Equal spacing in the quasi-periodic Green function

In a boundary-integral model of copper lines, the field in the vacuum above and between the lines is built from line sources. Let the lines run along y, let the time factor be exp(−iωt), and let k = 2π/λ be real and positive. For sources at x = np, z = 0, the outgoing solution of

(∇² + k²)G = −Σₙ exp(i k₀np) δ(x − np) δ(z)

is, for z ≠ 0,

G = (i/2p) Σₘ exp(i kₘx + i κₘ|z|)/κₘ,

with kₘ = k₀ + 2πm/p, κₘ = √(k² − kₘ²), Re κₘ ≥ 0, Im κₘ ≥ 0, and no κₘ equal to zero.

Where equal spacing enters

Poisson summation turns the source row into plane waves:

Σₙ exp(i k₀np) δ(x − np) = (1/p) Σₘ exp(i kₘx).

Each wave then needs an outgoing function of z whose slope jumps by −1/p at z = 0. This function is i exp(iκₘ|z|)/(2pκₘ), which gives G. The Poisson step uses the equal spacing of the sources.

Dropping the assumption

Move source n to np + (−1)ⁿδ and keep its strength exp(i k₀np). The gaps now alternate between p − 2δ and p + 2δ, so the period is 2p. Define

βⱼ = k₀ + jπ/p, γⱼ = √(k² − βⱼ²),

with the same root convention and no γⱼ equal to zero. Before the shift, the even and odd sources have the plane-wave coefficients 1/(2p) and (−1)ʲ/(2p). The shifts multiply these by exp(−iβⱼδ) and exp(+iβⱼδ). Their sum is

cos(βⱼδ)/p for even j,
−i sin(βⱼδ)/p for odd j.

Solving in z as before gives

G_δ = (i/2p) Σ_{j even} cos(βⱼδ) exp(iβⱼx + iγⱼ|z|)/γⱼ
  + (1/2p) Σ_{j odd} sin(βⱼδ) exp(iβⱼx + iγⱼ|z|)/γⱼ.

For fixed z ≠ 0 the exponential decay in |j| permits expansion term by term. The even orders, which are those of G, change at order δ². The first correction is therefore

ΔG = (δ/2p) Σ_{j odd} βⱼ exp(iβⱼx + iγⱼ|z|)/γⱼ.

It consists of half-integer orders of the original grating.

Size at 633 nm

Take normal incidence, k₀ = 0, an assumed pitch p = 400 nm and an assumed shift δ = 5 nm. Consider a field point midway between the unshifted sources, x = p/2, at an assumed height z = 100 nm. There

|ΔG|/|G| = 9.64 %.

The full series gives |G_δ − G|/|G| = 9.58 %. These are changes of the kernel at a fixed field point and fixed source strengths; no material property of copper enters them.

The far field changes too. Since p < λ < 2p, the equally spaced row radiates in order j = 0 alone, while the shifted row also radiates in j = ±1. The flux through a plane of constant z > 0 is proportional to Im(G* ∂G/∂z). Averaged over 2p, a propagating order of amplitude A contributes γ|A|². The two new orders together, relative to j = 0, carry

P₊₋/P₀ = 2(k/γ₁)(πδ/p)² = 0.504 %

to leading order in δ. The kernel changes linearly with δ, whereas the flux in the new orders grows as δ².

The kernel change rises almost in proportion to the shift, while the flux in the new orders starts far lower and climbs twice as steeply on the logarithmic axes. Plotted against δ are |G_δ − G|/|G| from the full series at x = p/2, z = 100 nm, and the leading-order ratio P₊₋/P₀, both at normal incidence with λ = 633 nm and p = 400 nm held fixed.

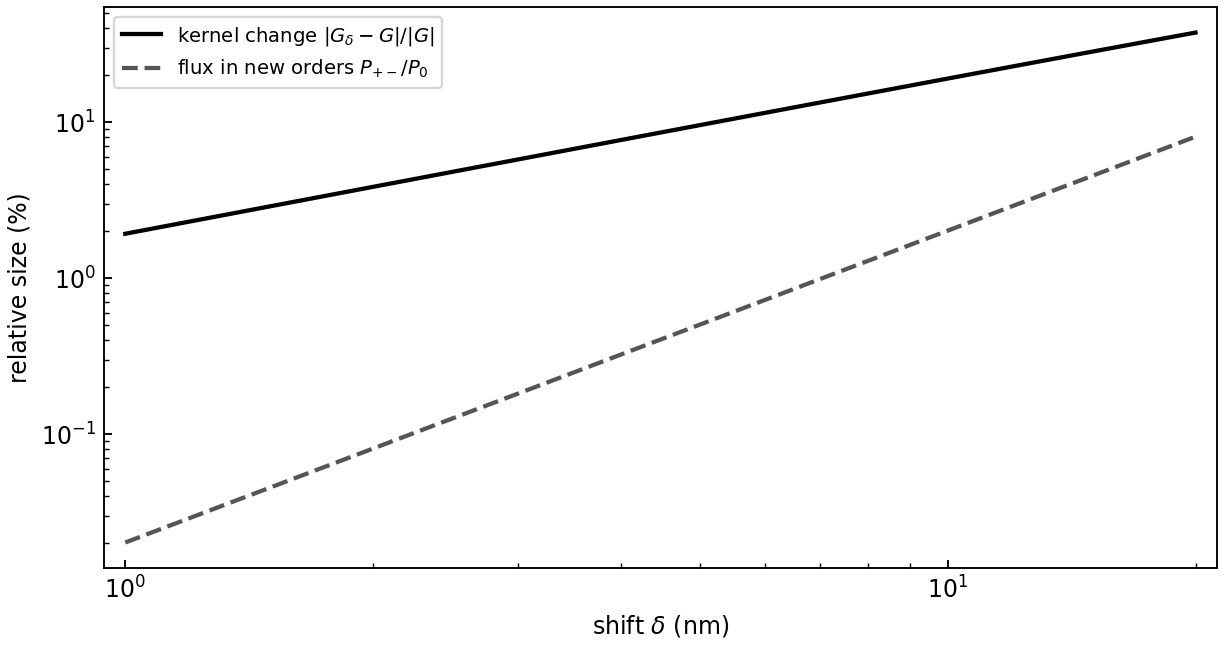

